\section*{Solubility surface of a mixed carbonitride}

\paragraph{General statement.}
A homogeneous carbonitride M(C,N), with both sublattices full, is in equilibrium with a dilute matrix. The dissolved contents $[i]$ are in mole percent, $\mu_i=\mu_i^\circ+RT\ln[i]$, and $K_{MX}$ is the value of $[M][X]$ at equilibrium with pure MX. The site fractions satisfy $y_C+y_N=1$. With a regular excess Gibbs energy $L\,y_Cy_N$ per mole of formula units, $L<2RT$,
\begin{equation}
[M][C]=K_{MC}\,y_C\,e^{L y_N^2/RT},\qquad
[M][N]=K_{MN}\,y_N\,e^{L y_C^2/RT}.
\end{equation}
For ideal mixing, $L=0$, the solubility surface is
\begin{equation}
\frac{[M][C]}{K_{MC}}+\frac{[M][N]}{K_{MN}}=1 .
\end{equation}
Both terms are positive, so at given $[C]$ and $[N]$ the dissolved metal content lies below $K_{MC}/[C]$ and below $K_{MN}/[N]$, the values for the two pure compounds.

\paragraph{Smallest model.}
A (Ti,Nb)(C,N) crystal consists of independent cells, each with one metal site and one nonmetal site. A cell has four states, and the surface is
\begin{equation}
\Xi=\sum_{M=\mathrm{Ti,Nb}}\ \sum_{X=\mathrm{C,N}}\frac{[M][X]}{K_{MX}}=1,\qquad p_{MX}=\frac{[M][X]}{K_{MX}},
\end{equation}
where $p_{MX}$ is the fraction of cells in state MX. With $b_M=[C]/K_{MC}+[N]/K_{MN}$ and $[\mathrm{Nb}]\,b_{\mathrm{Nb}}<1$,
\begin{equation}
[\mathrm{Ti}]=\frac{1-[\mathrm{Nb}]\,b_{\mathrm{Nb}}}{b_{\mathrm{Ti}}}.
\end{equation}

\paragraph{Proof of the general statement.}
Let $g_{MX}$ be the molar Gibbs energy of pure MX, so that $RT\ln K_{MX}=g_{MX}-\mu_M^\circ-\mu_X^\circ$. For $n_C$ moles of MC mixed with $n_N$ moles of MN,
\begin{equation}
G=\sum_{X}n_X\left(g_{MX}+RT\ln y_X\right)+L\frac{n_Cn_N}{n_C+n_N}.
\end{equation}
Equilibrium requires
\begin{equation}
\mu_M+\mu_C=\frac{\partial G}{\partial n_C}=g_{MC}+RT\ln y_C+L y_N^2 ,
\end{equation}
and likewise for N; inserting $\mu_i$ gives the two products. The molar Gibbs energy has curvature $RT/(y_Cy_N)-2L\ge 4RT-2L>0$ in $y_C$, so the phase does not unmix.

\paragraph{Proof for the cells.}
At fixed $\mu_i$ a cell in state MX has weight $e^{(\mu_M+\mu_X-g_{MX})/RT}=[M][X]/K_{MX}$. The weights sum to $\Xi$, and $n$ moles of independent cells have
\begin{equation}
G-\sum_i\mu_i n_i=-nRT\ln\Xi .
\end{equation}
Equilibrium with respect to $n$ requires $\Xi=1$. The fractions $p_{MX}$ then equal the weights.

\paragraph{Numbers.}
The four solubility products are assumed model parameters, in squared mole percent. The contents are $[C]=$ 0.2, $[N]=$ 0.001 and $[\mathrm{Nb}]=$ 0.02 mole percent.

\begin{center}
\begin{tabular}{lcc}
MX & $K_{MX}$ (assumed) & $p_{MX}$ \\ \hline
TiC & 0.05 & 0.262 \\
TiN & 0.0002 & 0.328 \\
NbC & 0.01 & 0.400 \\
NbN & 0.002 & 0.0100
\end{tabular}
\end{center}

The closed form gives $[\mathrm{Ti}]=$ 0.0656 mole percent.

\paragraph{Comparison.}
Without Nb, two states remain, $p_{\mathrm{Ti}X}=y_X$, and $\Xi=1$ is the general surface at $L=0$. It gives $[\mathrm{Ti}]=$ 0.111 mole percent, below 0.250 for pure TiC and 0.200 for pure TiN. Adding Nb lowers it further, to the value above.

Where the lines for pure TiC and pure TiN cross, at $[\mathrm{N}]=$ 8.00 × 10⁻⁴ mole percent, the curve for Ti(C,N) without Nb lies at half their common value. The figure shows the dissolved Ti content against $[\mathrm{N}]$ at $[C]=$ 0.2 mole percent, for the two pure compounds and for the mixed crystal without Nb and with $[\mathrm{Nb}]=$ 0.02 mole percent. The curve with Nb is the lowest over the whole range.

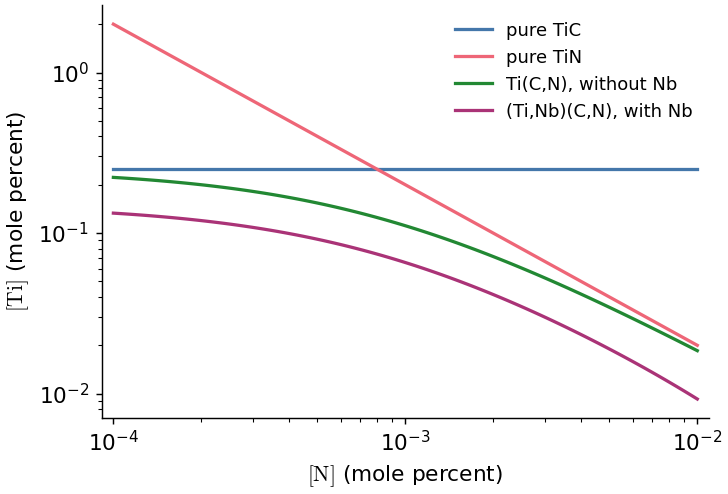

With both metals, $y_{\mathrm{Ti}}=p_{\mathrm{TiC}}+p_{\mathrm{TiN}}$, $y_C=p_{\mathrm{TiC}}+p_{\mathrm{NbC}}$ and
\begin{equation}
p_{\mathrm{TiC}}-y_{\mathrm{Ti}}y_C=p_{\mathrm{TiC}}\,p_{\mathrm{NbN}}-p_{\mathrm{TiN}}\,p_{\mathrm{NbC}} .
\end{equation}
The sublattices are therefore occupied independently if and only if $K_{\mathrm{TiC}}K_{\mathrm{NbN}}=K_{\mathrm{TiN}}K_{\mathrm{NbC}}$. Here $y_{\mathrm{Ti}}y_C=$ 0.391 differs from $p_{\mathrm{TiC}}=$ 0.262: the occupations within a cell are correlated, while $\Xi=1$ still holds.